ACIDITY AND CONDUCTIVITY OF WATER OPEN TO CARBON DIOXIDE

Water in equilibrium with carbon dioxide gas at a fixed partial pressure p has an acidity set by p and four equilibrium constants. Four molar ionic conductivities then suffice to give its conductivity and a bound on what the neglect of carbonate changes. At each line marked "Predict", cover what follows and answer before reading on.

1. PREMISES AND SYMBOLS

(a) The temperature is fixed, and all reactions below have reached equilibrium.
(b) The gas phase holds the partial pressure of CO₂ at p, however much CO₂ the water takes up. The gas is ideal.
(c) The water contains no ions except H⁺, OH⁻, HCO₃⁻ and CO₃²⁻. H⁺ stands for the hydrated proton.
(d) The solution is ideal and dilute: each solute activity equals its concentration divided by c° = 1 mol/L, and the activity of water is 1.
(e) Each ion carries current independently of the others, with a constant molar conductivity.

Pressure enters as the pure number x = p/p°, with p° = 1 bar. Concentrations divided by c° are also pure numbers:

h for H⁺, w for OH⁻, b for HCO₃⁻, d for CO₃²⁻.

All equilibrium constants are therefore pure numbers, and pH = −log₁₀ h. The two-letter symbols Kw and KH each denote one constant.

2. ONE ACID FROM TWO NEUTRAL MOLECULES

Dissolved carbon dioxide exists as CO₂ molecules, with scaled concentration m, and as carbonic acid molecules H₂CO₃, with scaled concentration n. Henry's law and the mass-action law give

m = k x,  n = Ky m,  h b = Ka n.

Here k is the solubility constant of molecular CO₂, Ky the hydration constant and Ka the acid constant of H₂CO₃ itself.

Predict: if the two neutral species are counted together as a = m + n, what acid constant belongs to the sum?

Adding the species gives a = (1 + Ky) k x. The composite solubility constant is therefore

KH = a/x = (1 + Ky) k.  (1)

Dividing h b by the same sum gives the composite first acid constant:

K₁ = h b/a = Ka n/(m + n) = Ka Ky/(1 + Ky).  (2)

The factor 1 + Ky cancels in the product:

K₁ KH = Ka Ky k.  (3)

The two composite constants must therefore be used as a pair. Combining Ka with KH would replace K₁ by Ka and make the product too large by the factor (1 + Ky)/Ky.

3. EVERY ION IN TERMS OF h

The remaining equilibria are the ionisation of water and the second dissociation:

h w = Kw,  h d = K₂ b.

Predict: when some of the composite acid dissociates into H⁺ and HCO₃⁻, does its equilibrium concentration a fall below KH x?

It does not. By premise (b) the gas replaces what dissociates, so a = KH x holds at equilibrium whatever the value of h. A balance that starts from a fixed total amount of dissolved carbon describes a closed vessel and does not apply here.

Define the abbreviation

s = K₁ KH x.  (4)

The mass-action laws then give each anion:

w = Kw/h,  b = s/h,  d = K₂ b/h = K₂ s/h².  (5)

One unknown, h, remains. One further condition will determine it.

4. THE CHARGE BALANCE

The solution is electrically neutral. A carbonate ion carries two negative charges, so it counts twice:

h = w + b + 2d.

Inserting (5) gives

h = Kw/h + s/h + 2K₂ s/h².  (6)

Predict: how many positive solutions does (6) have?

As h rises from zero to infinity, the left side rises from zero to infinity, while the right side falls from infinity to zero. The two sides therefore meet once. Call this solution H. Multiplication of (6) by h² gives the equivalent cubic equation

h³ − (Kw + s) h − 2K₂ s = 0.  (7)

5. THE RESULT WITHOUT CARBONATE

Neglecting carbonate means dropping the term 2d from the charge balance. Equation (6) becomes

h = (Kw + s)/h.

Multiply by h and take the positive root, because a concentration cannot be negative. With h₀ as the name of this solution,

h₀ = √(Kw + K₁ KH x).  (8)

This is the acidity of water open to carbon dioxide. The term Kw stays under the root because the ionisation of water and the dissociation of the composite acid share the same h. Adding the H⁺ concentration of CO₂-free water to that from the acid alone would give √Kw + √s. The square of that sum exceeds Kw + s by 2√(Kw s), so the sum is too large whenever s is positive.

6. WHAT THE NEGLECT CAN CHANGE

Predict: does restoring carbonate raise or lower h?

Put h = H in (6), multiply by H, and use h₀² = Kw + s:

H² − h₀² = 2K₂ s/H.

The right side is positive for x > 0, so H > h₀. Restoring carbonate raises h. Now factor the left side:

H − h₀ = 2K₂ s/[H (H + h₀)].

Since H > h₀, the denominator is larger than 2h₀². Hence

0 < H − h₀ < K₂ s/h₀² < K₂.  (9)

The last step uses s < Kw + s = h₀². The error in h is thus smaller than K₂ at every positive pressure for which the premises hold. Relative to h₀ it is smaller than K₂/h₀.

The carbonate concentration has the same bound. From (5), d = K₂ s/H², and H² > h₀² > s, so d < K₂.

7. HOW ACIDITY RESPONDS TO PRESSURE

Predict: if the partial pressure is cut to one quarter, by what factor does h₀ change when s is much larger than Kw?

Take the logarithm of (8) and differentiate with respect to ln x. Since s is proportional to x,

d ln h₀/d ln x = s/[2(Kw + s)].  (10)

For s/Kw → 0 the slope tends to zero and h₀ tends to √Kw, the value for water without CO₂. For s/Kw → ∞ the slope tends to 1/2 and h₀/√s tends to 1. In this second limit, one quarter of the pressure gives one half of h₀. A tenfold increase in pressure then lowers the pH by 1/2.

8. FROM IONS TO CONDUCTIVITY

Let an electric field E act on the water. Ion i, with charge number zᵢ, drifts at speed uᵢE, where uᵢ is its mobility. Positive ions move along the field and negative ions against it, so both kinds contribute current in the field direction. With F the Faraday constant and cᵢ the concentration, the current density is

j = Σ |zᵢ| F cᵢ uᵢ E.

Define the molar ionic conductivity λᵢ = |zᵢ| F uᵢ, counted per mole of ions. The conductivity κ = j/E is then

κ = Σ λᵢ cᵢ.

Write λH, λO, λB and λC for H⁺, OH⁻, HCO₃⁻ and CO₃²⁻. Without carbonate, and with (5) at h = h₀,

κ = c° (λH h₀ + λO Kw/h₀ + λB s/h₀).

Predict: can s be removed, so that κ depends on composition through h₀ alone?

Equation (8) gives s = h₀² − Kw, and therefore s/h₀ = h₀ − Kw/h₀. Substitution yields

κ = c° [(λH + λB) h₀ + (λO − λB) Kw/h₀].  (11)

The first term treats every H⁺ as if it were paired with a bicarbonate ion. The second corrects for the H⁺ whose charge is balanced by OH⁻. As x → 0, h₀ → √Kw and (11) becomes

κw = c° (λH + λO) √Kw,  (12)

the conductivity of water that contains H⁺ and OH⁻ alone.

Predict: does κ rise with pressure even when hydroxide, which carries more current per mole than bicarbonate, is being replaced?

Differentiate (11) at constant Kw:

dκ/dh₀ = c° [λH + λB − (λO − λB) Kw/h₀²].

Because h₀² ≥ Kw, the ratio Kw/h₀² is at most 1. If λO > λB, the bracket is at least λH + 2λB − λO, which is positive whenever λO < λH + 2λB. If λO ≤ λB, the bracket is at least λH + λB. Under this condition on λO, κ therefore rises with h₀. By (8), h₀ rises with x, so κ rises with pressure.

9. A BOUND ON THE CONDUCTIVITY ERROR

Restoring carbonate changes the conductivity in three ways.

First, the H⁺ contribution rises by c° λH (H − h₀), which (9) shows to be less than c° λH K₂.

Second, carbonate adds c° λC d, which is less than c° λC K₂.

Third, the contributions of OH⁻ and HCO₃⁻ fall, because both concentrations vary as 1/h. The fall is

c° (λO Kw + λB s)(H − h₀)/(h₀ H).

Let λM be the larger of λO and λB. Then λO Kw + λB s ≤ λM h₀², while h₀ H > h₀² and H − h₀ < K₂. The fall is therefore less than c° λM K₂.

The rises and the fall have opposite signs, so the size of the net change is below the larger of their bounds. If λM < λH + λC, this gives

|Δκ| < c° (λH + λC) K₂.  (13)

10. ILLUSTRATION: WATER CARBONATED UNDER 1 BAR CO₂

Take a model rinse water under a CO₂ partial pressure of 1 bar, so that x = 1. The equilibrium constants are assumed parameters of the model:

Kw = 10⁻¹⁴
K₁ = 4.5 × 10⁻⁷
K₂ = 5 × 10⁻¹¹
KH = 0.034

The molar ionic conductivities are also assumed:

λH = 350 S cm²/mol
λO = 200 S cm²/mol
λB = 45 S cm²/mol
λC = 140 S cm²/mol

Predict: which term under the root in (8) is larger, and will the pH lie above or below 4?

Step 1. The acid term is s = K₁ KH x = 1.53 × 10⁻⁸. The ratio Kw/s is 6.54 × 10⁻⁷, so the acid term is the larger one.

Step 2. Equation (8) gives h₀ = 1.24 × 10⁻⁴. The H⁺ concentration is therefore 1.24 × 10⁻⁴ mol/L, and

pH = 3.91.

The pH lies below 4.

At what pressure does the acid take over from the ionisation of water in setting the pH? The plot shows the pH from (8) against x, with Kw, K₁ and KH held at the values above, beside the pH for the acid alone and that of water without CO₂. These two limits cross where s = Kw, at x = 6.54 × 10⁻⁷; the curve bends there from the level of water without CO₂ to the line for the acid alone, which it follows up to x = 1.

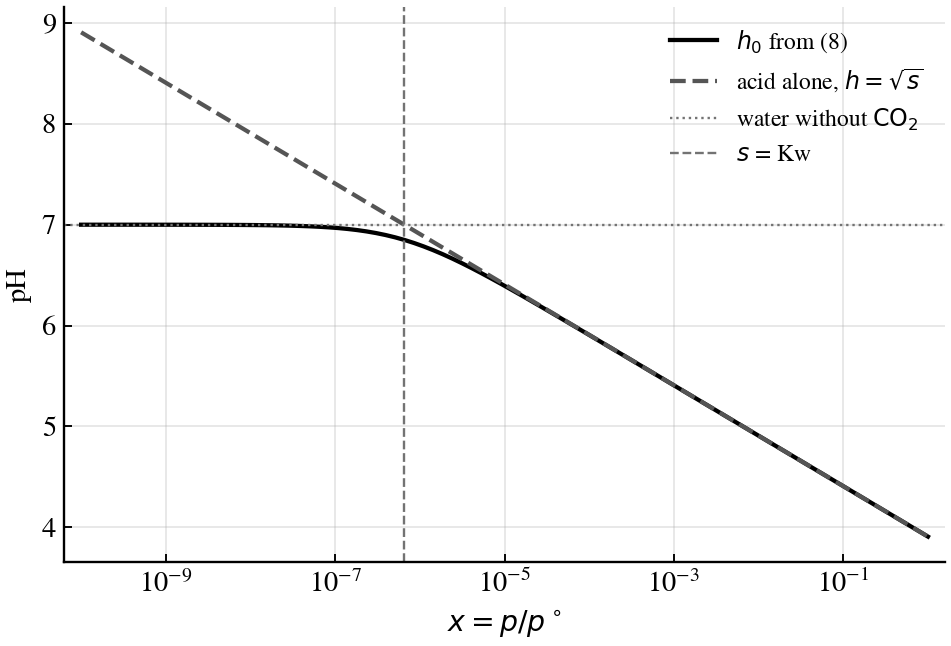

Step 3. The composite acid has the concentration KH x = 0.0340 mol/L. Bicarbonate has s/h₀ = 1.24 × 10⁻⁴ mol/L, and hydroxide has Kw/h₀ = 8.08 × 10⁻¹¹ mol/L. The ratio of bicarbonate to composite acid is 0.00364.

Step 4. Convert c° = 1 mol/L to 0.00100 mol/cm³ so that the length units agree, and use (11):

κ = 48.9 µS/cm.

The H⁺ ions carry 88.6 % of the current. For the same model water without CO₂, (12) gives κw = 0.0550 µS/cm. Carbonation thus multiplies the conductivity by 888.

Step 5. Check the neglect of carbonate. By (9), the relative error in h₀ is below K₂/h₀ = 4.04 × 10⁻⁷. The assumed conductivities satisfy the condition for (13), so the conductivity error is below 2.45 × 10⁻⁵ µS/cm.

Under the stated premises and assumed parameters, the model water carbonated at 1 bar CO₂ has pH 3.91 and a conductivity of 48.9 µS/cm.